Charge-state probability of a sputtered atom whose level decouples exponentially from a metal

Problem

An atom leaves a metal surface with constant normal velocity v. It carries one level at a fixed energy δ from the Fermi level, and the half-width of this level decays as exp(−γvt). Find the probability that the level is occupied far from the surface, for a wide band, zero temperature and strong initial coupling. Bound the correction for finite initial coupling. Evaluate the result for a model of O⁻ leaving caesiated tungsten.

Premises and conventions

(a) The atom has one non-degenerate orbital, with annihilation operator a. The metal has orbitals k, with energies ε_k and annihilation operators c_k. All these orbitals are orthonormal. The electrons are spinless fermions that do not interact with one another.

(b) The energy of the atomic level is constant and is taken as the zero of energy. The Fermi level lies at ε_F = −δ, so δ is positive for a level above the Fermi level.

(c) The atom follows the prescribed path z = vt for t ≥ 0, with v > 0 and z measured from its starting point. All hopping matrix elements share one time dependence, V_k u(t), where u(t) = exp(−γvt/2) and γ > 0. The Hamiltonian is

H(t) = Σ_k ε_k c_k†c_k + u(t) Σ_k (V_k a†c_k + V_k* c_k†a).

(d) The band is a wide continuum. For a function g of energy,

Σ_k |V_k|² g(ε_k) = (Δ₀/π) ∫ [D²/(ε² + D²)] g(ε) dε,

and the limit of infinite bandwidth, D → ∞, is taken first. Integrals written without limits run over the whole real axis.

(e) At t = 0 the atomic orbital has occupation n₀, with 0 ≤ n₀ ≤ 1, and is uncorrelated with the metal: ⟨a†c_k⟩ = 0. The metal is at zero temperature. Thus ⟨c_k†c_k′⟩ equals f(ε_k) for k = k′ and vanishes otherwise, with f = 1 below ε_F and f = 0 above it.

(f) Define the energy w = ħγv and the pure number s₀ = Δ₀/w. Strong initial coupling means the limit s₀ → ∞.

Write n for the final occupation ⟨a†a⟩ at finite s₀, and P for its limit under (f).

Solution

Step 1. Equations of motion

In the Heisenberg picture iħ da/dt = [a, H], and likewise for c_k. The fermion anticommutation rules give [a, a†c_k] = c_k, [c_k, c_k†a] = a and [c_k, c_k†c_k] = c_k. Hence

iħ da/dt = u(t) Σ_k V_k c_k,   (1)

iħ dc_k/dt = ε_k c_k + u(t) V_k* a.   (2)

These equations are linear, because by (a) the Hamiltonian is quadratic in the operators.

Step 2. Elimination of the metal

Multiply (2) by exp(iε_k t/ħ) and integrate from 0 to t:

c_k(t) = c_k(0) exp(−iε_k t/ħ) − (i/ħ) V_k* ∫₀^t u(t′) a(t′) exp[−iε_k(t − t′)/ħ] dt′.

Substitution in (1) gives

da/dt = −(1/ħ²) u(t) ∫₀^t K(t − t′) u(t′) a(t′) dt′ − (i/ħ) u(t) b(t),   (3)

where

b(t) = Σ_k V_k c_k(0) exp(−iε_k t/ħ),

K(τ) = Σ_k |V_k|² exp(−iε_k τ/ħ).

By (d), the memory kernel K is the Fourier transform of a Lorentzian:

K(τ) = Δ₀D exp(−D|τ|/ħ).

Equation (3) involves the side τ ≥ 0, on which the area of K is ħΔ₀ for every D. As D → ∞ this area is concentrated within a time ħ/D → 0. For t > 0 the integral in (3) therefore tends to ħΔ₀ u(t) a(t), and

da/dt = −[Δ(t)/ħ] a − (i/ħ) u(t) b(t),   (4)

Δ(t) = Δ₀ u(t)² = Δ₀ exp(−γvt).

At constant Δ the first term would damp the amplitude as exp(−Δt/ħ). The squared modulus of the Fourier transform of this decay is proportional to 1/(ε² + Δ²). Thus Δ is the half-width at half maximum of the level. The constant γ is the decay constant of the width, twice that of the matrix element.

Step 3. Integration along the path

Introduce

s(t) = Δ(t)/w = s₀ exp(−γvt).

This variable falls from s₀ to 0 and obeys ds/dt = −γvs = −Δ(t)/ħ. Consequently exp(−s) is an integrating factor of (4):

d[a exp(−s)]/dt = −(i/ħ) u(t) exp[−s(t)] b(t).

Integrating from 0 to ∞ and inserting the definition of b gives

a(∞) = exp(−s₀) a(0) − (i/ħ) Σ_k V_k J(ε_k) c_k(0),   (5)

J(ε) = ∫₀^∞ u(t) exp[−s(t)] exp(−iεt/ħ) dt.   (6)

Step 4. The final occupation

Form ⟨a†(∞) a(∞)⟩ from (5). By (e), the cross terms between atom and metal vanish, as do those between different k. By (d), the remaining sum becomes an integral:

n = n₀ exp(−2s₀) + [Δ₀/(πħ²)] ∫ f(ε) |J(ε)|² dε.   (7)

The first term is what survives of the initial occupation. The second counts the electrons received from the filled states of the metal.

Step 5. Change of variables

Put x = ε/w, and use s in place of t in (6). Then

u = (s/s₀)^(1/2),   exp(−iεt/ħ) = (s/s₀)^(ix),   dt = −ds/(γvs).

The minus sign in dt reverses the limits, so that

J = (γv)⁻¹ s₀^(−1/2 − ix) G(x),

G(x) = ∫₀^s₀ s^(−1/2 + ix) exp(−s) ds.

The factor s₀^(−ix) has modulus 1, so |J|² = |G|²/(γ²v²s₀). With dε = w dx, the constants in (7) combine to

Δ₀w/(πħ²γ²v²s₀) = Δ₀/(πws₀) = 1/π.

At zero temperature f restricts the integral to x < −δ/w. Hence

n = n₀ exp(−2s₀) + (1/π) ∫_(−∞)^(−δ/w) |G(x)|² dx.   (8)

Step 6. The limit of strong initial coupling

Extending the integral G to s = ∞ turns it into Euler's integral for the gamma function. Therefore

G(x) = Γ(1/2 + ix) − R(x),

R(x) = ∫_s₀^∞ s^(−1/2 + ix) exp(−s) ds.

To justify dropping R under the integral in (8), substitute s = exp(y). Then R(x) is the Fourier integral, with kernel exp(ixy), of the function that equals exp[y/2 − exp(y)] for y > ln s₀ and vanishes elsewhere. This function is square-integrable, so Plancherel's theorem applies:

(1/π) ∫ |R(x)|² dx = 2 ∫_s₀^∞ exp(−2s) ds = exp(−2s₀).   (9)

For a function g(x) define the norm ‖g‖ by

‖g‖² = (1/π) ∫_(−∞)^(−δ/w) |g(x)|² dx,

and let ‖Γ‖ denote the norm of Γ(1/2 + ix). The second term of (8) is ‖G‖². The range of the norm is part of the range in (9), so ‖R‖ ≤ exp(−s₀). By the triangle inequality, ‖G‖ differs from ‖Γ‖ by at most exp(−s₀). Their squares therefore differ by at most exp(−s₀)[2‖Γ‖ + exp(−s₀)].

The first term of (8) is at most exp(−2s₀). Both contributions vanish as s₀ → ∞, which proves that the limit is P = ‖Γ‖² and that

|n − P| ≤ 2√P exp(−s₀) + 2 exp(−2s₀).   (10)

Step 7. The energy integral

Euler's reflection formula, valid for non-integer ζ, is Γ(ζ)Γ(1 − ζ) = π/sin(πζ). For ζ = 1/2 + ix with real x, the number 1 − ζ is the complex conjugate of ζ, and sin(πζ) = cosh(πx). Thus

|Γ(1/2 + ix)|² = π/cosh(πx),

P = ∫_(−∞)^(−δ/w) dx/cosh(πx).   (11)

Substitute r = exp(πx). Then dx = dr/(πr) and cosh(πx) = (1 + r²)/(2r), which gives

P = (2/π) ∫₀^q dr/(1 + r²),   q = exp(−πδ/w).   (12)

Result

Under premises (a) to (f), the probability that the level is occupied far from the surface is

P = (2/π) arctan{exp[−πδ/(ħγv)]}.   (13)

It holds for either sign of δ and depends on neither n₀ nor Δ₀. For finite s₀ it is in error by no more than the right side of (10).

Checks and consequences

1. As δ → −∞, P tends to 1, so the weight 1/cosh(πx) in (11) is normalised. At δ = 0, P = 1/2.

2. Since arctan q + arctan(1/q) = π/2 for q > 0, we have P(δ) + P(−δ) = 1. For an affinity level above the Fermi level, (13) is the probability of a negative ion. For the valence level of a neutral atom below the Fermi level, the probability of a positive ion is 1 − P(δ) = P(|δ|). Both ionisation probabilities are thus given by (13) with δ replaced by the distance |δ|.

3. Using 1 − r² ≤ 1/(1 + r²) ≤ 1 in (12) gives

(2/π) q (1 − q²/3) ≤ P ≤ (2/π) q.   (14)

For δ > 0 and q ≪ 1, the probability therefore takes the exponential form

P ≈ (2/π) exp(−v₀/v),   v₀ = πδ/(ħγ),   (15)

and falls short of this expression by a fraction of at most q²/3.

Numerical illustration: O⁻ leaving caesiated tungsten

Represent the oxygen atom by one affinity level, empty for O and filled for O⁻, at a fixed depth A below the vacuum level. The Fermi level lies at a depth φ, the work function, so δ = φ − A.

The compiled work function of polycrystalline tungsten is 4.55 eV (Tran 2019). The following are assumed parameters of the model: a lowering of the work function by caesium of 2.5 eV, a level depth A = 1.5 eV, a decay constant γ = 10 nm⁻¹ and an initial half-width Δ₀ = 3 eV. The results below are those of this model. The atom has mass M = 16 amu and leaves along the surface normal with kinetic energy E = 100 eV.

The work function and the position of the level are

φ = 2.05 eV,   δ = 0.55 eV.

The velocity and the energy scale of the decoupling are

v = √(2E/M) = 3.47 × 10⁴ m/s,   w = ħγv = 0.229 eV.

Hence πδ/w = 7.56 and q = 5.21 × 10⁻⁴. Equation (13) gives the probability of leaving as O⁻:

P = 3.32 × 10⁻⁴.

The coupling parameter is s₀ = 13.1. By (10), the occupation n at this finite coupling differs from P by at most 0.022 per cent of P, whatever the initial occupation. By (14), the exponential form (15), with v₀ = 2.63 × 10⁵ m/s, holds here to within a fraction 9.1 × 10⁻⁸.

Lowering the work function by a further 0.1 eV at the same velocity reduces δ by the same amount. Equation (13) then gives P = 0.00131, so the O⁻ probability of the model rises by a factor of 3.95.

The level position δ is varied in the figure, which shows (13) for kinetic energies of 25, 100 and 400 eV at fixed γ = 10 nm⁻¹ and M = 16 amu, with the model value δ = 0.55 eV marked. The three curves pass through P = 1/2 at δ = 0 and fall exponentially for a level well above the Fermi level, the more steeply the slower the atom. The exponential form (15), drawn for E = 100 eV, merges with (13) in this tail but fails for a level below the Fermi level, where P saturates at 1.

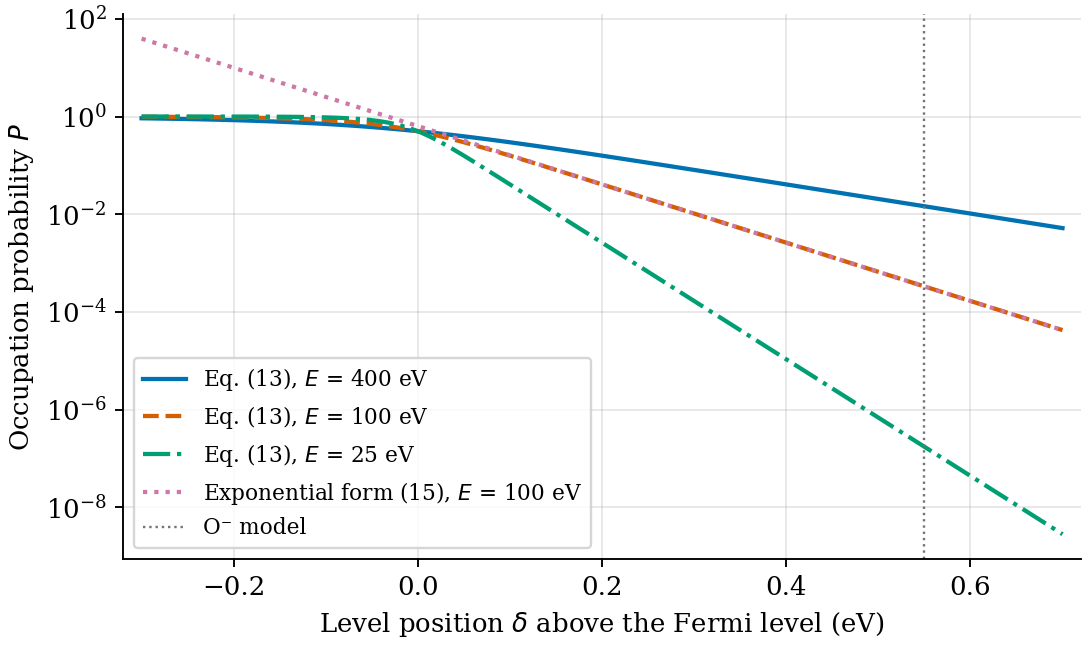

